Dear Marta,

Suppose you press a rigid cone into your electroplated Ni film at room temperature. Its face makes an angle $\theta=20^\circ$ with the film surface, and you read the hardness at a depth $h=200$ nm. You then change one thing and leave the rest alone. Which way does the hardness move, and how far, in each of these cases?

\begin{itemize}
\item[A.] A heat treatment leaves the density $\rho_S$ of statistically stored dislocations at 0.25 of its starting value.
\item[B.] The cone is replaced by a sharper one with $\theta=30^\circ$.
\item[C.] The reading is taken at $h=100$ nm.
\item[D.] The shear modulus $\mu$ is 0.9 of its starting value, at the same $\rho_S$.
\end{itemize}

\textbf{The law behind the answer}

Hardness $H$ means load divided by projected contact area. I treat the film as a half-space and the indent as a perfect cone without pile-up or sink-in, so the contact radius is $a=h/\tan\theta$. The indent is made by circular dislocation loops, each of which lowers the surface inside it by one Burgers vector $b$. The surface drops by $\tan\theta\,dr$ across a ring of width $dr$, so that ring holds $\tan\theta\,dr/b$ loops. Their total length is
\begin{equation}
\lambda=\int_0^a 2\pi r\,\frac{\tan\theta}{b}\,dr=\frac{\pi a^2\tan\theta}{b}.
\end{equation}
I assume that these loops spread through a hemisphere of radius $a$. The density of geometrically necessary dislocations is then
\begin{equation}
\rho_G=\frac{\lambda}{2\pi a^3/3}=\frac{3\tan^2\theta}{2bh}.
\end{equation}

Three further premises turn density into hardness: Taylor hardening with coefficient $\alpha$, $\tau=\alpha\mu b\sqrt{\rho_S+\rho_G}$; the von Mises relation $\sigma=\sqrt3\,\tau$; and a constraint factor of 3, $H=3\sigma$. With $\rho_S$ independent of depth they give
\begin{equation}
H=3\sqrt3\,\alpha\mu b\sqrt{\rho_S+\rho_G}=H_0\sqrt{1+\frac{h^*}{h}},
\end{equation}
where
\begin{equation}
H_0=3\sqrt3\,\alpha\mu b\sqrt{\rho_S},\qquad
h^*=\frac{3\tan^2\theta}{2b\rho_S}=\frac{81}{2}\,b\,\alpha^2\tan^2\theta\left(\frac{\mu}{H_0}\right)^2 .
\end{equation}
$H_0$ is the hardness in the limit of large depth. The second form of $h^*$ follows when $\rho_S$ is eliminated in favour of $H_0$.

\textbf{First by reasoning}

Let $f$ be the share of the geometrically necessary dislocations in the total density:
\begin{equation}
f=\frac{\rho_G}{\rho_S+\rho_G}=\frac{h^*}{h+h^*}.
\end{equation}
Differentiating $\ln H$ with respect to one parameter at a time gives the local exponents
\begin{equation}
\frac{\partial\ln H}{\partial\ln\rho_S}=\frac{1-f}{2},\quad
\frac{\partial\ln H}{\partial\ln\tan\theta}=f,\quad
\frac{\partial\ln H}{\partial\ln h}=-\frac f2,\quad
\frac{\partial\ln H}{\partial\ln\mu}=1 .
\end{equation}
Since $0<f<1$, the signs are settled: the hardness falls in A, rises in B, rises in C and falls in D.

The exponents also bracket the sizes. Changes A, B and C all raise $f$, A by lowering $\rho_S$ and the other two by raising $\rho_G$. Write $R$ for the new hardness divided by the old one, and let $f$ keep its starting value in the bounds.

\begin{itemize}
\item[A.] Let $s<1$ be the factor on $\rho_S$. The exponent $(1-f)/2$ shrinks along the way, so the fall is smaller than the starting exponent suggests: $s^{(1-f)/2}<R<1$.
\item[B.] Let $q>1$ be the factor on $\tan\theta$. The exponent grows but stays below 1, so $q^{f}<R<q$.
\item[C.] Let $p>1$ be the old depth divided by the new one. In the same way, $p^{f/2}<R<p^{1/2}$.
\item[D.] The exponent is 1 throughout, so $R$ equals the factor on $\mu$.
\end{itemize}

Case D holds a trap. The second form of $h^*$ contains $\mu^2$, which seems to say that a softer lattice has a smaller $h^*$. But $H_0$ is itself proportional to $\mu$ at fixed $\rho_S$, and the two factors cancel. The length $h^*$ stays where it was.

\textbf{Then by calculation}

For $\mu$ I take the film as a polycrystal without texture and average the cubic elastic constants of Ni: $C_{11}=248.1$, $C_{12}=154.9$ and $C_{44}=124.2$ GPa (compiled room-temperature values, D. N. Blaschke). The Voigt and Reuss averages are
\begin{equation}
\mu_V=\frac{C_{11}-C_{12}+3C_{44}}{5},\qquad
\mu_R=\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})},
\end{equation}
or 93.2 and 74.5 GPa. I use their mean, $\mu=83.9$ GPa. The other parameters are assumed: $b=0.25$ nm, $\alpha=0.5$ and $\rho_S=0.001\ \mathrm{nm^{-2}}$. The hardnesses below are therefore those of a model film.

At the start, $H_0=1.72$ GPa, $h^*=795$ nm and $f=0.799$. The brackets become
\begin{equation}
\begin{aligned}
\text{A:}\quad & 0.870<R<1,\\
\text{B:}\quad & 1.45<R<1.59,\\
\text{C:}\quad & 1.32<R<1.41.
\end{aligned}
\end{equation}
Putting each changed parameter into the full law gives:

\begin{center}
\begin{tabular}{lcccc}
\hline
Case & $H_0$ (GPa) & $h^*$ (nm) & $H$ (GPa) & $R$\\
\hline
Start & 1.72 & 795 & 3.84 & 1\\
A, fewer stored dislocations & 0.861 & 3180 & 3.54 & 0.922\\
B, sharper cone & 1.72 & 2000 & 5.71 & 1.49\\
C, smaller depth & 1.72 & 795 & 5.15 & 1.34\\
D, lower modulus & 1.55 & 795 & 3.46 & 0.900\\
\hline
\end{tabular}
\end{center}

All four signs agree with the reasoning, and the first three ratios lie inside their brackets. Case A shows why one shallow reading can mislead you about a heat treatment. The large-depth hardness drops by 50 percent, yet the reading at 200 nm drops by 7.85 percent, because the indent supplies dislocations of its own and the treatment leaves $\rho_G$ unchanged.

\textbf{How to tell the changes apart}

A and D both lower the reading at 200 nm. To separate them, measure at several depths and plot $H^2$ against $1/h$. Squaring the law gives a straight line,
\begin{equation}
H^2=H_0^2+\frac{K}{h},\qquad K=H_0^2h^*=\frac{81}{2}\,b\,\alpha^2\mu^2\tan^2\theta .
\end{equation}
The slope $K$ does not contain $\rho_S$. The model therefore predicts:

\begin{itemize}
\item[A.] The line moves down parallel to itself, with its intercept multiplied by 0.25.
\item[B.] The intercept stays, and the slope is multiplied by 2.52.
\item[C.] The line stays, and your reading moves along it.
\item[D.] Intercept and slope are both multiplied by 0.810.
\end{itemize}

So if the treated film gives a parallel line, the model assigns the softening to $\rho_S$. If intercept and slope shrink by the same factor, at fixed $b$, $\alpha$ and $\theta$, it assigns the softening to $\mu$.

Cases A and D are compared with the starting film in the plot of $H^2$ against $1/h$, with $\theta=20^\circ$, $b=0.25$ nm and $\alpha=0.5$ held fixed. At $h=200$ nm, the depth of your first reading, the two lines lie close together. Over the whole range, though, A stays parallel to the starting line, while D drops further below it as $1/h$ grows.

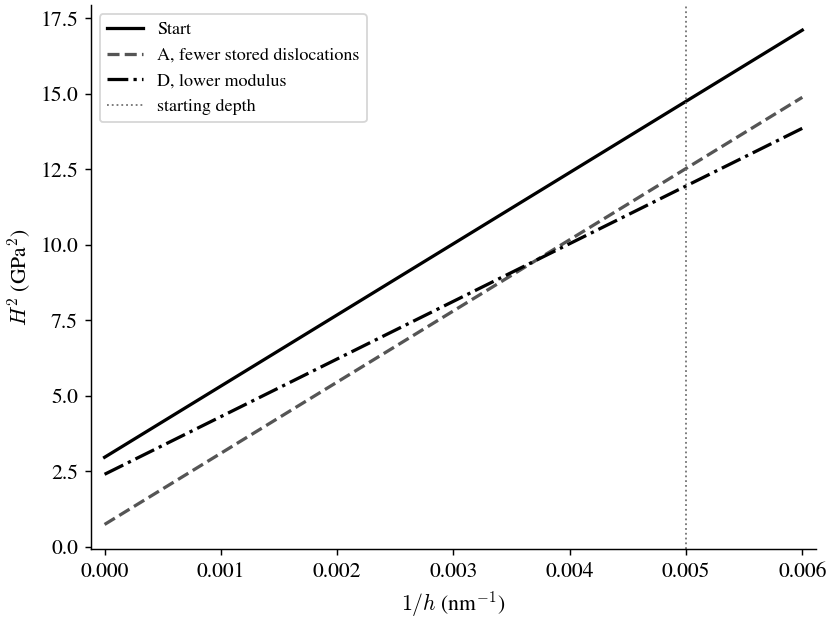

Yours,

Jonas